Recombination coefficient of vacancies and self-interstitials with a contact barrier

A self-interstitial I and a vacancy V in silicon annihilate when they meet, I + V → 0, where 0 stands for the perfect lattice. Two processes in series set the rate: the defects must diffuse to contact, and at contact they must make one last jump over a free-energy barrier. The rate coefficient k is defined by

dC_I/dt = dC_V/dt = −k C_I C_V,     (1)

where C_I and C_V are numbers of defects per unit volume of crystal, so that k has the dimension volume per time. The aim is to express k through the two diffusion coefficients, the contact geometry and the barrier.

1. Premises and conventions

(a) The crystal is homogeneous, and the defects are dilute. Each I–V pair moves independently of all other defects. The loss of third partners lowers the product C_I C_V but leaves the shape of the pair distribution unchanged.

(b) Both defects diffuse isotropically, with coefficients D_I and D_V. They exert no force on each other before the last jump.

(c) The capture radius R is the separation from which the last jump leads to annihilation. Pairs that have not recombined have separations r ≥ R.

(d) Near contact, radial motion consists of jumps of length a between neighbouring layers. The last jump also has length a. Its saddle point lies higher by G_b in free energy than the saddle point of an ordinary migration jump, with the same G_b whether I or V makes the jump. Jump rates follow transition-state theory with an unchanged prefactor.

(e) The curvature of the sphere r = R is disregarded within the one layer from which the last jump starts. Outside this layer the spherical geometry is kept.

(f) An annihilated pair does not reappear. This premise is lifted in Section 7.

The abbreviations are D = D_I + D_V and β = 1/(k_B T), where k_B is the Boltzmann constant and T the absolute temperature. The symbol k without a subscript is the rate coefficient.

2. From two moving defects to one relative coordinate

Let ρ(r_I, r_V, t) be the density of pairs with the interstitial at r_I and the vacancy at r_V. By premises (a) and (b), its shape changes through the independent diffusion of both partners. Write

ρ = C_I C_V g(r, t),     r = |r_I − r_V|.     (2)

Homogeneity and isotropy allow g to depend on the separation alone. For a random distribution g = 1, so g → 1 at large r, where the partners are uncorrelated.

A derivative with respect to r_I equals a derivative with respect to the relative vector r_I − r_V. A derivative with respect to r_V has the opposite sign. The sign disappears in the second derivative, and therefore

D_I ∇_I² g + D_V ∇_V² g = (D_I + D_V) ∇² g,

where ∇² on the right acts on the relative vector. The shape of the pair distribution thus obeys

∂g/∂t = D (1/r²) ∂/∂r (r² ∂g/∂r),     r > R.     (3)

The sum of the diffusion coefficients appears because the independent displacements of the two partners both contribute to the variance of their separation.

3. The boundary condition from the last jump

Let Γ be the rate at which the separation changes by one layer in a given radial direction, far from the barrier. In a time dt the variance of the radial displacement grows by 2Γa² dt. Diffusion requires 2D dt, so

Γ = D/a².     (4)

The interstitial contributes D_I/a² to this rate and the vacancy D_V/a². By premise (d) both contributions are multiplied by exp(−βG_b) in the last jump. The last-jump rate is therefore Γ exp(−βG_b).

By premise (e), the layer in front of the barrier can be treated as flat. A layer of thickness a and relative density g(R) holds a g(R) pairs per unit area, in units of C_I C_V. The flux density into annihilation is

j = a g(R) Γ exp(−βG_b) = κ g(R),     κ = (D/a) exp(−βG_b).     (5)

The quantity κ is a velocity. In a steady state, or with the layer's storage disregarded in the continuum limit, diffusion must supply the same flux:

D ∂g/∂r = κ g     at r = R.     (6)

The identification of κ can be verified on a flat stack of layers n = 0, 1, …, N, with the density g_N held fixed and annihilation from layer 0. In the steady state the same flux density j crosses every gap:

j = Γa (g_{n+1} − g_n) for n = 0, …, N − 1,     j = Γa exp(−βG_b) g_0.

Adding the N density differences to g_0 gives

g_N = (j/Γa) [N + exp(βG_b)].     (7)

The continuum description has a linear profile of length Na and the boundary density j/κ. It gives g_N = jNa/D + j/κ. With (4) and (5) this is the same expression as (7), for every N. In flat geometry the boundary condition therefore reproduces the steady flux of the jump model without a further correction.

4. The steady pair flux

In the steady state (3) says that r² dg/dr is independent of r. Call this constant B. Integration with g → 1 at large r gives

g(r) = 1 − B/r,     dg/dr = B/r².     (8)

Insertion into (6) yields

D B/R² = κ (1 − B/R).

Multiplying by R² and collecting the terms in B gives B (D + κR) = κR², hence

B = κR²/(D + κR) = R h/(1 + h),     h = κR/D.     (9)

The dimensionless number h compares the last-jump velocity κ with the diffusion velocity D/R.

The number of recombination events per unit volume and time is C_I C_V times the inward flux through the sphere r = R. Its comparison with (1) gives

k = 4πR² D (dg/dr) at r = R = 4πDB = 4πRD/(1 + 1/h).     (10)

From (5), h = (R/a) exp(−βG_b). The result is

k = 4πR (D_I + D_V) / [1 + (a/R) exp(G_b/k_B T)].     (11)

The same result takes the form of two resistances in series:

1/k = ∫ from R to ∞ of dr/(4πr²D) + 1/(4πR²κ)
    = 1/(4πRD) + a exp(βG_b)/(4πR²D).     (12)

The first term is the resistance of the diffusion field. The second is the resistance of the last jump. Taking the common denominator in (12) returns (11).

5. Limits and crossover

Two limits follow from (12).

Diffusion-limited recombination: if (a/R) exp(βG_b) → 0, then

k → k_D = 4πR (D_I + D_V).     (13)

For G_b ≥ 0 this limit requires a/R → 0. At G_b = 0 and finite a, equation (11) gives k = k_D/(1 + a/R), because the ordinary last jump still has a resistance in this model.

Barrier-limited recombination: if (a/R) exp(βG_b) → ∞, then

k → 4π (R²/a) (D_I + D_V) exp(−βG_b).     (14)

In this limit B/R → 0 by (9), and g(r) → 1 down to contact. Diffusion then keeps the pair distribution random, and k is the volume 4πR²a of the contact layer times the last-jump rate Γ exp(−βG_b).

The two resistances are equal when

G_b = G_× = k_B T ln(R/a).     (15)

At this crossover k = k_D/2. For R > a the crossover barrier is positive, and an increase of G_b from below G_× to above it moves the dominant resistance from the diffusion field to the last jump.

The limits also differ in their temperature dependence. Let G_b = H_b − T S_b with H_b and S_b independent of temperature, let R and a be constant, and let D = D_0 exp(−βE_m) over the temperature interval considered. The apparent activation energy is E_a = −d ln k/dβ. Since βG_b = βH_b − S_b/k_B, differentiation of (11) gives

E_a = E_m + H_b (a/R) exp(βG_b)/[1 + (a/R) exp(βG_b)]
    = E_m + H_b/(1 + h).     (16)

In the diffusion limit h → ∞ and E_a → E_m. In the barrier limit h → 0 and E_a → E_m + H_b. The barrier enthalpy thus adds to the migration energy in proportion to the last jump's share of the total resistance.

6. How the steady flux is reached

The steady solution presupposes that the pair distribution has adjusted to the sink. Suppose instead that the defects are randomly distributed at t = 0, so that g(r, 0) = 1. Let ĝ(r, s) be the Laplace transform of g, with s conjugate to t. Equation (3) becomes

s ĝ − 1 = D (1/r²) d/dr (r² dĝ/dr).

The solution that stays bounded at large r is

ĝ = 1/s − (A/r) exp[−q(r − R)],     q = √(s/D).     (17)

Its derivative at r = R is A(1 + qR)/R². Condition (6), transformed, reads

D A (1 + qR)/R² = κ (1/s − A/R),

which gives A = hR/[s(1 + h + qR)]. The time-dependent coefficient is k(t) = 4πR²κ g(R, t). Its transform is therefore

k̂(s) = 4πRD h (1 + qR)/[s(1 + h + qR)].     (18)

To invert it, split the fraction:

(1 + qR)/(1 + h + qR) = [1/(1 + h)] [1 + h qR/(1 + h + qR)].

With b = (1 + h)√D/R, the second part divided by s contains

qR/[s(1 + h + qR)] = 1/[√s(√s + b)],

which is the Laplace transform of exp(b²t) erfc(b√t). Since 4πRD h/(1 + h) is the steady k of (10),

k(t) = k [1 + h exp(b²t) erfc(b√t)].     (19)

The function multiplying h has the representation

exp(x²) erfc(x) = (2/√π) ∫ from 0 to ∞ of exp(−y² − 2xy) dy,     x = b√t.

It equals 1 at x = 0 and decreases to 0 as x grows. Consequently

k ≤ k(t) ≤ (1 + h) k     (20)

at all times t ≥ 0. The transient excess is bounded by the fraction h. In the barrier limit this bound tends to zero, because the random distribution from which the process starts is then also the steady distribution.

7. Thermal generation of pairs

Now lift premise (f). Let C_I* and C_V* be the equilibrium concentrations at temperature T, and let P* = C_I* C_V*. Assume that the rate at which the lattice creates pairs at contact depends on temperature alone. Write p(r) = C_I C_V g(r) for the pair density.

In equilibrium p = P* at every r ≥ R, because premise (b) excludes an interaction before the last jump. Detailed balance requires the creation flux density to equal the annihilation flux density κP* in this state. By the assumption made, creation keeps this value away from equilibrium, and the boundary condition becomes

D dp/dr = κ [p(R) − P*]     at r = R.     (21)

The difference p − P* obeys the same steady diffusion equation as before and tends to C_I C_V − P* at large r. Linearity then gives

dC_I/dt = dC_V/dt = −k (C_I C_V − C_I* C_V*),     (22)

with the same k as in (11). The barrier changes the speed of the approach to equilibrium and leaves the equilibrium product unchanged.

8. Numerical illustration: a wafer anneal

Consider a model silicon wafer annealed at 800 °C, which is T = 1073 K, with a contact barrier G_b = 1 eV at this temperature. The remaining parameters are assumed: D_I = 2 × 10⁻⁶ cm²/s, D_V = 10⁻⁶ cm²/s, R = 0.5 nm and a = 0.25 nm. The results below belong to this model.

The summed diffusion coefficient is D = 3.00 × 10⁻⁶ cm²/s. The reduced barrier is βG_b = 10.81, and the ratio of the last-jump resistance to the diffusion resistance is

(a/R) exp(βG_b) = 2.48 × 10⁴.

Without the last-jump resistance the coefficient would be

k_D = 4πRD = 1.88 × 10⁻¹² cm³/s.

Equation (11) gives

k = k_D/[1 + (a/R) exp(βG_b)] = 7.59 × 10⁻¹⁷ cm³/s.

The crossover barrier from (15) is G_× = 0.0641 eV. The chosen G_b exceeds it, so the last jump supplies the larger resistance.

G_b is varied in the plot of k from (11) and its limits (13) and (14), with T = 1073 K, D = 3.00 × 10⁻⁶ cm²/s, R = 0.5 nm and a = 0.25 nm held fixed. The two limits cross at G_×, where k is half of k_D. Towards higher barriers k approaches the barrier limit, while even at G_b = 0 it stays below k_D.

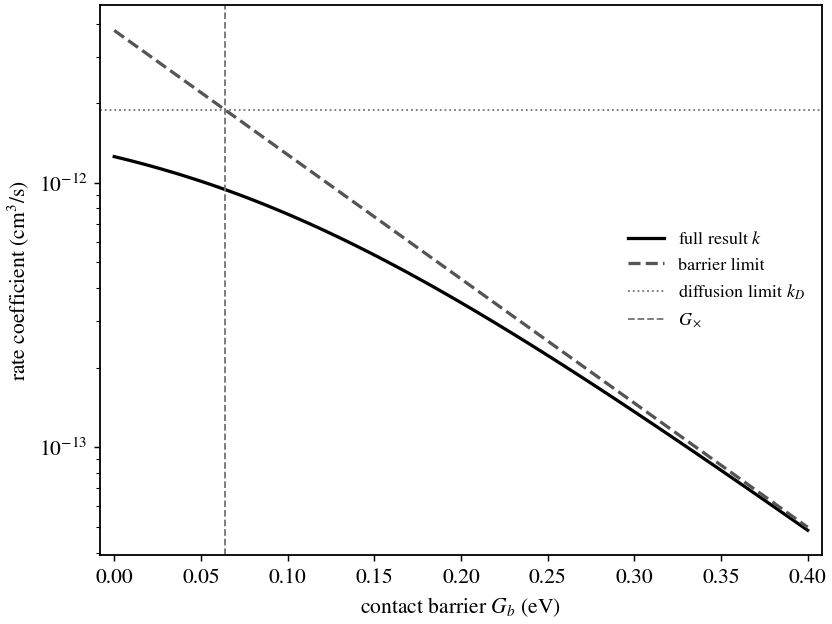

To turn k into a time, assume equal initial concentrations C_0 = 10¹⁴ cm⁻³ in the wafer interior, no surface or other sinks, and no thermal pair generation. Equation (1) keeps the concentrations equal, C_I = C_V = C, and becomes dC/dt = −kC². Separation and integration give

1/C(t) − 1/C_0 = kt.

Half of the defects have recombined when 1/C = 2/C_0, hence at

t_½ = 1/(kC_0) = 132 s.

With k_D in place of k the same calculation gives 5.31 ms. By (20), the initial transient raises the coefficient by at most the fraction h = 4.03 × 10⁻⁵. Since the half-time is reached when the time integral of k(t) equals 1/C_0, the transient shortens t_½ by no more than this fraction. In this model anneal, the last-jump resistance, including the barrier, therefore lengthens the recombination half-time by the factor 1 + (a/R) exp(βG_b) = 2.48 × 10⁴ relative to the diffusion-limited value.